\textbf{Student:} We count ceria slurry particles above $1$ micrometre. If the counter reports fewer, surely there are fewer.

\textbf{Lecturer:} Not if pulses merge. Let $n$ be the true number per unit volume of these particles and $n_m$ the number of pulses per unit volume sampled. Treat the particles as points carried at one speed through a sensing volume $V$, and let smaller particles give no signal. A pulse lasts while the zone is occupied, so each arrival extends it. A particle therefore starts a new pulse exactly when the volume $V$ ahead of it is empty.

\textbf{Student:} More particles should still start more pulses.

\textbf{Lecturer:} Test that with two neighbouring cells of the stream, each of volume $V$. Each holds one particle with probability $p=nV$, or none, independently. Of the four occupations, one starts a pulse: cell ahead empty, present cell full. Its probability is $(1-p)p$, hence
\begin{equation}
n_m=n(1-nV),\qquad 0\le nV\le 1 .
\end{equation}
The maximum is at $nV=1/2$, where $n_mV=1/4$. Solving the quadratic gives
\begin{equation}
n_\pm V=\frac{1}{2}\pm\sqrt{\frac{1}{4}-n_mV},
\end{equation}
two different values for $0<n_mV<1/4$.

\textbf{Student:} How can an added particle remove a pulse?

\textbf{Lecturer:} Take full, empty, full: two pulses. Fill the gap and they become one.

\textbf{Student:} But your cells forbid two particles in one place. Real arrivals needn't respect cells.

\textbf{Lecturer:} Then refine them. Divide $V$ into $M$ cells, each full with probability $nV/M$. Now $M$ cells ahead must be empty, so
\begin{equation}
n_m=n\left(1-\frac{nV}{M}\right)^{M}
\;\longrightarrow\; n\,e^{-nV}\qquad (M\to\infty).
\end{equation}
$M=1$ is the two-cell result; the limit is the law for Poisson arrivals. Its slope is
\begin{equation}
\frac{dn_m}{dn}=(1-nV)\,e^{-nV}.
\end{equation}
The reading rises from zero to $1/(eV)$ at $n=1/V$, then falls towards zero. Each reading with $0<n_m<1/(eV)$ is thus met twice, once on each side of the peak.

\textbf{Student:} Give me numbers.

\textbf{Lecturer:} Assume $V=$ 0.01 mm$^3$ and take a reading of 20 per mm$^3$. All entries are per mm$^3$:

\begin{center}
\begin{tabular}{lcc}
 & Two cells & Poisson \\
\hline
$n$ at the peak & 50 & 100 \\
Peak reading & 25 & 36.8 \\
Lower true $n$ & 27.6 & 25.9 \\
Upper true $n$ & 72.4 & 254 \\
\end{tabular}
\end{center}

The small model has the same rise, peak and double answer; its numbers differ because its cells are coarse.

\textbf{Student:} So the reading alone can't tell me which slurry I have.

\textbf{Lecturer:} No, but a second reading can. Mix the sample with an equal volume of particle-free liquid, and suppose the particles stay intact and Poisson distributed. Then $n$ halves. In the Poisson model the lower value now reads 11.4 per mm$^3$, and the upper one 35.7 per mm$^3$.

\textbf{Student:} So if dilution raises my count, I was on the crowded side.

\textbf{Lecturer:} Yes. Below the peak, halving $n$ lowers the reading, so a rise rules that side out.

Halving $n$ by dilution is what separates the two candidates, so plot the Poisson reading before and after it against the original $n$, with $V=$ 0.01 mm$^3$. The undiluted curve meets the first reading of 20 per mm$^3$ at both marked values of $n$. At the lower one the diluted curve lies below that reading, at the upper one above it.

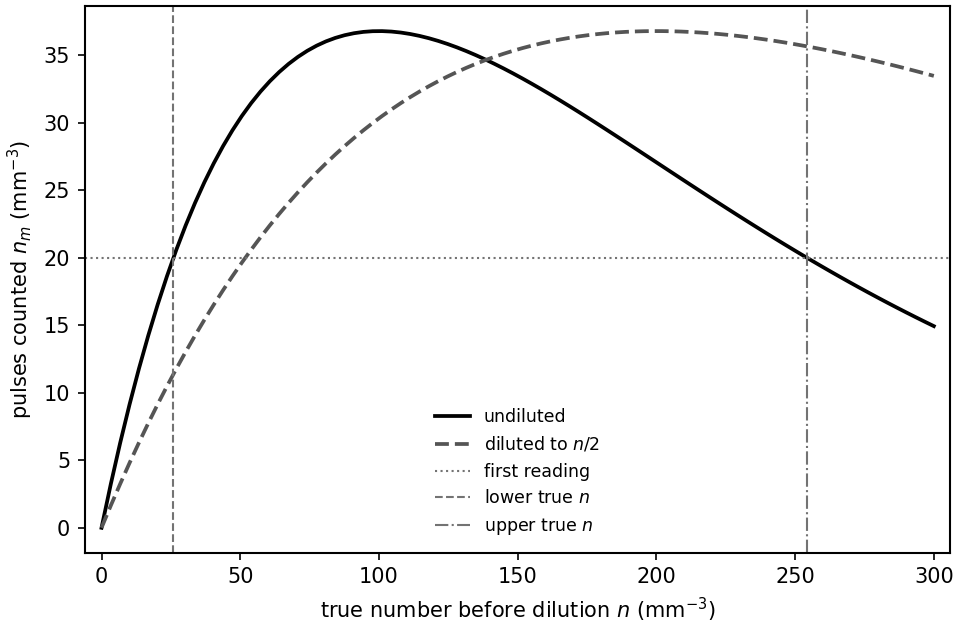

